# Limits and scaling of the Langmuir constant: trimethylamine on Si(100)

Dear colleague,

The coverage you would measure for trimethylamine on independent dative sites of Si(100) depends on one product, $Kp$. I derive $K$ below and take pressure, binding energy, rotation, vibration, mass and temperature to their limits in turn. The numbers rest on assumed parameters, so they are results of the model rather than of your surface.

## Premises and the constant

Take equivalent, non-interacting sites. Each is empty or holds one intact, localised molecule, bound through its nitrogen lone pair to a silicon atom. The sites are in equilibrium with a classical ideal gas of molecules of mass $m$ at pressure $p$ and temperature $T$, and $k$ is Boltzmann's constant.

Let $q_{\rm int}$ be the internal partition function of a gas molecule, and $q_{\rm ads}$ that of an occupied site divided by that of an empty one. Each partition function is counted from its own ground level. The binding energy $E_0>0$ takes the molecule from the adsorbed ground level to the gas ground level at rest, so it includes the zero-point energies.

The chemical potential $\mu$ of the gas obeys

$$e^{\mu/kT}=\frac{p\Lambda^3}{kT\,q_{\rm int}},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

One site has the grand partition function $1+q_{\rm ads}e^{(E_0+\mu)/kT}$. The coverage $\theta$ is the share of the second term:

$$\theta=\frac{Kp}{1+Kp},\qquad K=\frac{\Lambda^3}{kT}\,\frac{q_{\rm ads}}{q_{\rm int}}\,e^{E_0/kT}.\tag{1}$$

I model the free molecule as a rigid symmetric top with rotational energies $A=\hbar^2/2I_A$ and $B=\hbar^2/2I_B$, where $I_A$ is the moment of inertia about the figure axis and $I_B$ that about a perpendicular axis. On adsorption its three translations and three rotations become six harmonic modes of energies $\varepsilon_i=\hbar\omega_i$ on a rigid substrate. Internal vibrations, methyl torsions and nuclear-spin factors are taken as unchanged, and cancel. Identical nuclei are handled by dividing the rotational sum by the symmetry number $\sigma$ and counting one well per site. With $a=A/kT$, $b=B/kT$ and $x_i=\varepsilon_i/kT$,

$$q_{\rm int}=\frac{\sqrt\pi}{\sigma b\sqrt a},\qquad q_{\rm ads}=\prod_{i=1}^{6}\frac{1}{1-e^{-x_i}}.\tag{2}$$

The first expression is the leading term for $a,b\ll1$, derived below with its correction.

## Dimensions and scales

The thirteen quantities $p$, $kT$, $m$, $h$, $E_0$, $A$, $B$ and $\varepsilon_1,\dots,\varepsilon_6$ involve three independent dimensions. By Buckingham's theorem they form ten pure numbers, which I choose as $p\Lambda^3/kT$, $E_0/kT$, $a$, $b$ and the six $x_i$. Since $kT/\Lambda^3$ is an energy per volume, $K$ is an inverse pressure. Equation (1) goes beyond dimensional analysis by collapsing all ten numbers into one:

$$u=Kp=\frac{p}{p_0}\,e^{E_0/kT},\qquad p_0=\frac{kT}{\Lambda^3}\,\frac{q_{\rm int}}{q_{\rm ads}}.$$

Take a mass of 59.11 amu, a temperature of 300 K and a pressure of 0.01 Pa. I assume $E_0$ = 1.0 eV, $\sigma$ = 3, $A/hc$ = 0.18 cm⁻¹ and $B/hc$ = 0.30 cm⁻¹, together with the following assumed mode wavenumbers.

| Mode (number) | Assumed $\varepsilon/hc$ (cm⁻¹) | $\varepsilon/k$ (K) | $x$ | $1/(1-e^{-x})$ |
|---|---|---|---|---|
| Torsion about Si–N (1) | 40 | 57.6 | 0.192 | 5.73 |
| Frustrated translation (2) | 60 | 86.3 | 0.288 | 4.00 |
| Rocking (2) | 150 | 216 | 0.719 | 1.95 |
| Si–N stretch (1) | 300 | 432 | 1.44 | 1.31 |

Then $\Lambda$ = 13.1 pm and $kT/\Lambda^3$ = 1.84 × 10¹² Pa. The partition functions are $q_{\rm int}$ = 1.40 × 10⁴ and $q_{\rm ads}$ = 456, so $p_0$ = 5.63 × 10¹³ Pa. With $E_0/kT$ = 38.7 this gives $K$ = 1120 Pa⁻¹ and $\theta$ = 0.918.

## Low and high pressure

Dividing out the fraction in (1) in two ways gives both limits with their remainders:

$$\theta=u-u^2+\frac{u^3}{1+u}=1-\frac1u+\frac{1}{u(1+u)}.\tag{3}$$

For $u\ll1$ you have Henry's law, $\theta\simeq u$, and the correction $-u^2$ expresses the blocking of occupied sites. For $u\gg1$ the vacant fraction falls as $1/u$. The asymptotes $\theta=u$ and $\theta=1$ cross at half coverage, where $p_{1/2}=1/K$ = 8.93 × 10⁻⁴ Pa.

Coverages of 1/10 and 9/10 correspond to $u=1/9$ and $u=9$. The crossover therefore spans a factor of 81 in pressure, whatever the molecular parameters. Because $\partial\theta/\partial\ln u=\theta(1-\theta)$, a small error $\delta\theta$ in your coverage produces $\delta\ln K=\delta\theta/[\theta(1-\theta)]$. For a given $\delta\theta$ this is least at half coverage, where it equals $4\,\delta\theta$.

## Weak and strong binding

At fixed $p$, $T$ and mode energies, write

$$u=e^{(E_0-E^*)/kT},\qquad E^*=kT\ln\frac{p_0}{p}.$$

The two forms in (3) become expansions for weak and strong binding, in powers of $e^{-|E_0-E^*|/kT}$. The crossover lies at $E_0=E^*$, while $kT$ sets its width. Here $E^*$ = 0.938 eV, or 36.3 times $kT$. A bond of many $kT$ can thus leave the surface nearly empty. A change of $kT\ln10$ = 59.5 meV in $E_0$ changes $K$ tenfold.

## Rotation

The top has levels $BJ(J+1)+(A-B)n^2$ with $|n|\le J$, each $(2J+1)$-fold degenerate. Sum first over $J\ge|n|$, putting $z=J+1/2$ and $f(z)=2ze^{-bz^2}$. The midpoint Euler–Maclaurin formula replaces the sum of $f$ by $\int_{|n|}^\infty f\,dz+f'(|n|)/24+\dots$, so

$$\sigma q_{\rm int}=e^{b/4}\sum_{n=-\infty}^{\infty}e^{-an^2}\left[\frac1b+\frac{1-2bn^2}{12}+\dots\right].$$

For small $a$ the remaining sum becomes a Gaussian integral, with weight $\sqrt{\pi/a}$ and mean square $\langle n^2\rangle=1/2a$. Hence

$$q_{\rm int}=\frac{\sqrt\pi}{\sigma b\sqrt a}\left[1+\frac{b}{12}\left(4-\frac ba\right)+\dots\right].$$

At 300 K the correction lowers $K$ by a fraction 2.8 × 10⁻⁴. The expansion parameter $b$ reaches one at $B/k$ = 0.432 K. Well below that crossover the sum reduces to the degeneracy of the lowest allowed level, with a correction exponentially small in the first gap divided by $kT$. From here on I assume $kT\gg A,B$ and use (2).

## Stiff and soft vibrations

One mode contributes

$$\frac{1}{1-e^{-x}}=\begin{cases}1+e^{-x}+\dots,&x\gg1,\\[2pt] \dfrac1x+\dfrac12+\dfrac{x}{12}+\dots,&x\ll1.\end{cases}$$

The leading terms cross at $x=1$, that is, at the temperatures $\varepsilon/k$ in the table. At 300 K the stretch is on the stiff side and the other five modes are on the soft side.

**All modes stiff.** The factor $\Lambda^3/kT$ scales as $T^{-5/2}$ and $1/q_{\rm int}$ as $T^{-3/2}$, so

$$K\propto T^{-4}e^{E_0/kT}\left(1+\sum_ie^{-x_i}+\dots\right).$$

This form needs a temperature well above $B/k$ and well below the 57.6 K of the torsion.

**All modes soft.** Write each factor as

$$\frac{1}{1-e^{-x}}=\frac{e^{x/2}}{x}\,\frac{x/2}{\sinh(x/2)}.$$

The exponentials turn $E_0$ into the well depth $D=E_0+\frac12\sum_i\varepsilon_i$ = 1.047 eV. Replacing the last fraction by one gives the classical constant

$$K_{\rm cl}=\frac{\pi\sigma(kT)^2}{\sqrt{\det H}}\,e^{D/kT},\qquad \det H=m^3I_AI_B^2\prod_i\omega_i^2.\tag{4}$$

Here $H$ is the force-constant matrix for the three centre-of-mass displacements and three small rotation angles about the principal axes. Planck's constant has cancelled, and the power of $T$ has moved from $-4$ to $+2$, one unit for each mode.

To bound the quantum correction, use the product

$$\frac{\sinh(x/2)}{x/2}=\prod_{j=1}^\infty\left(1+\frac{x^2}{4\pi^2j^2}\right)$$

and the inequality $v-v^2/2\le\ln(1+v)\le v$ for $v\ge0$. Summing over $j$ and over the modes gives

$$S-\sum_i\frac{x_i^4}{2880}\le\ln\frac{K_{\rm cl}}{K}\le S,\qquad S=\sum_i\frac{x_i^2}{24}.\tag{5}$$

At 300 K the bounds are 0.1361 and 0.1378, and $K_{\rm cl}/K$ = 1.15. The classical form is thus within a fifth of $K$ even though the stretch has $x>1$. The collective crossover $S=1$ lies at 111 K.

## Mass

Multiply every mass in the molecule by $s$ while holding the potential fixed. Then $D$ and $H$ do not change, and by (4) neither does $K_{\rm cl}$. The factor $s^{-3/2}$ from $\Lambda^3$ and the factor $s^{-3/2}$ from the rotor cancel against $s^3$ from the six modes. The quantum expression, with $x_i$ taken at $s=1$, gives

$$\frac{K(s)}{K(1)}=s^{-3}\prod_i\frac{\sinh(x_i/2)}{\sinh\left(x_i/2\sqrt s\right)}.$$

When the modes are soft for both masses, the logarithm of this ratio is $(1-1/s)S$ to leading order. When they are stiff for both, it is

$$\frac12\left(1-s^{-1/2}\right)\sum_ix_i-3\ln s+\sum_i\left(e^{-x_i/\sqrt s}-e^{-x_i}\right)+\dots,$$

whose first term is the change in zero-point energy divided by $kT$. For $s$ = 1.1 at 300 K, the full ratio raises $K$ by 1.23 per cent and the soft-mode formula by 1.26 per cent. If you scaled $\Lambda^3$ alone, you would predict a decrease.

## The slope of your van 't Hoff plot

Define the isosteric heat as $Q=kT^2(\partial\ln p/\partial T)_\theta=-kT^2\,d\ln K/dT$. Equations (1) and (2) give

$$Q=E_0+4kT-\sum_i\frac{\varepsilon_i}{e^{x_i}-1}.\tag{6}$$

Its limits are

$$Q\simeq E_0+4kT-\sum_i\varepsilon_ie^{-x_i}\quad\text{(stiff)},\qquad Q\simeq D-2kT-\sum_i\frac{\varepsilon_i^2}{12kT}\quad\text{(soft)}.$$

Differentiating (6) gives

$$\frac1k\frac{dQ}{dT}=4-\sum_i\left[\frac{x_i/2}{\sinh(x_i/2)}\right]^2.$$

Each of the six terms rises monotonically from zero to one with temperature, so $Q$ has a single maximum, where their sum is four. It lies at 78.7 K, where $Q$ exceeds $E_0$ by 12.4 meV. At 300 K, $Q-E_0$ = −11.5 meV, against −11.7 meV from the soft limit. The slope of $\ln K$ against $1/kT$ gives you $Q$, and (6) converts it to $E_0$.

The difference $Q-E_0$ from (6) is plotted against temperature together with its two limits, for the assumed mode energies. The stiff limit follows it only at the lowest temperatures and misses the maximum at 78.7 K, while the soft limit approaches it from below on heating. Beyond the maximum $Q$ falls through $E_0$, so taking your slope for the binding energy would overestimate it on the cold side of that crossing and underestimate it on the warm side.

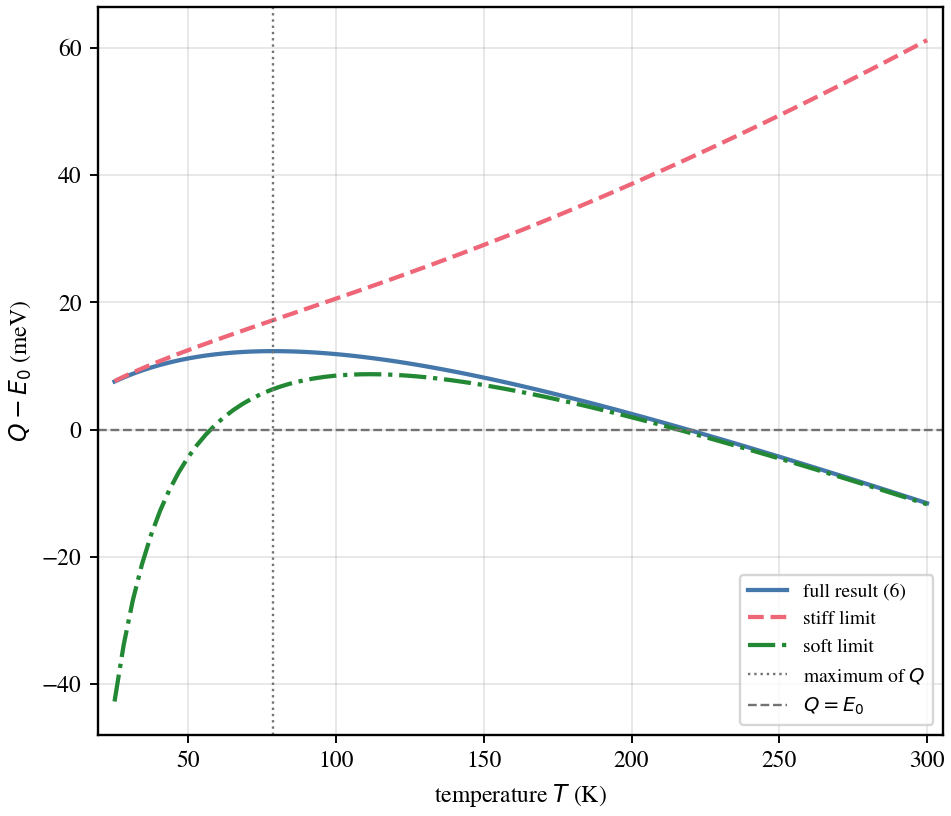

## The crossover temperature at fixed pressure

Since $\varepsilon_i/(e^{x_i}-1)<kT$, equation (6) gives $Q>E_0-2kT$. For $kT<E_0/2$, therefore, $K$ falls monotonically on heating, and $Kp=1$ has at most one root $T_{1/2}$ in that range.

To find its scaling, put $y=D/kT$ in (4):

$$K_{\rm cl}=\frac{e^y}{p_cy^2},\qquad p_c=\frac{\sqrt{\det H}}{\pi\sigma D^2}.$$

The pressure $p_c$, here 1.85 × 10¹¹ Pa, is independent of temperature. Half coverage requires $y-2\ln y=L$, with $L=\ln(p_c/p)$. The left side is least at $y=2$, so a root with $y>2$ exists for $p<4p_c/e^2$. For large $L$, iterating $y=L+2\ln y$ gives

$$\frac{D}{kT_{1/2}}\simeq L+2\ln L+\frac{4\ln L}{L}.\tag{7}$$

The crossover temperature thus falls as the inverse logarithm of $p_c/p$ when the pressure goes to zero.

By (5), quantum effects add $S$ to $L$ at leading order, which shifts the classical root by $\delta T/T=-S/(y-2)$. At 0.01 Pa the classical root, solved numerically, is 321.3 K. The predicted shift is -1.08 K, and the full equations give -1.07 K.

Between coverages of 9/10 and 1/10, $\ln K$ changes by $2\ln9$. Linearising about $T_{1/2}$ gives the width

$$\Delta T\simeq2\ln9\;\frac{kT_{1/2}^2}{Q}.\tag{8}$$

In the classical limit $\Delta T/T_{1/2}\simeq2\ln9/(y-2)$, so the step sharpens as you lower the pressure.

| $p$ (Pa) | $T_{1/2}$ from (1), (2) (K) | $T_{1/2}$ from (7) (K) | $\Delta T$ from (1), (2) (K) | $\Delta T$ from (8) (K) |
|---|---|---|---|---|
| 10⁻⁶ | 254.9 | 255.8 | 24.8 | 24.7 |
| 0.01 | 320.3 | 321.2 | 39.6 | 39.4 |
| 100 | 432.8 | 433.4 | 73.9 | 73.3 |

If you locate half coverage at a known pressure, under the premises of (1), the binding energy follows as $E_0=kT_{1/2}\ln(p_0/p)$, with $p_0$ evaluated at $T_{1/2}$. The assumed modes and rotational constants enter through this logarithm: at 0.01 Pa, a tenfold error in $p_0$ moves the binding energy you infer by 63.5 meV, or 6.4 per cent of the model's $E_0$.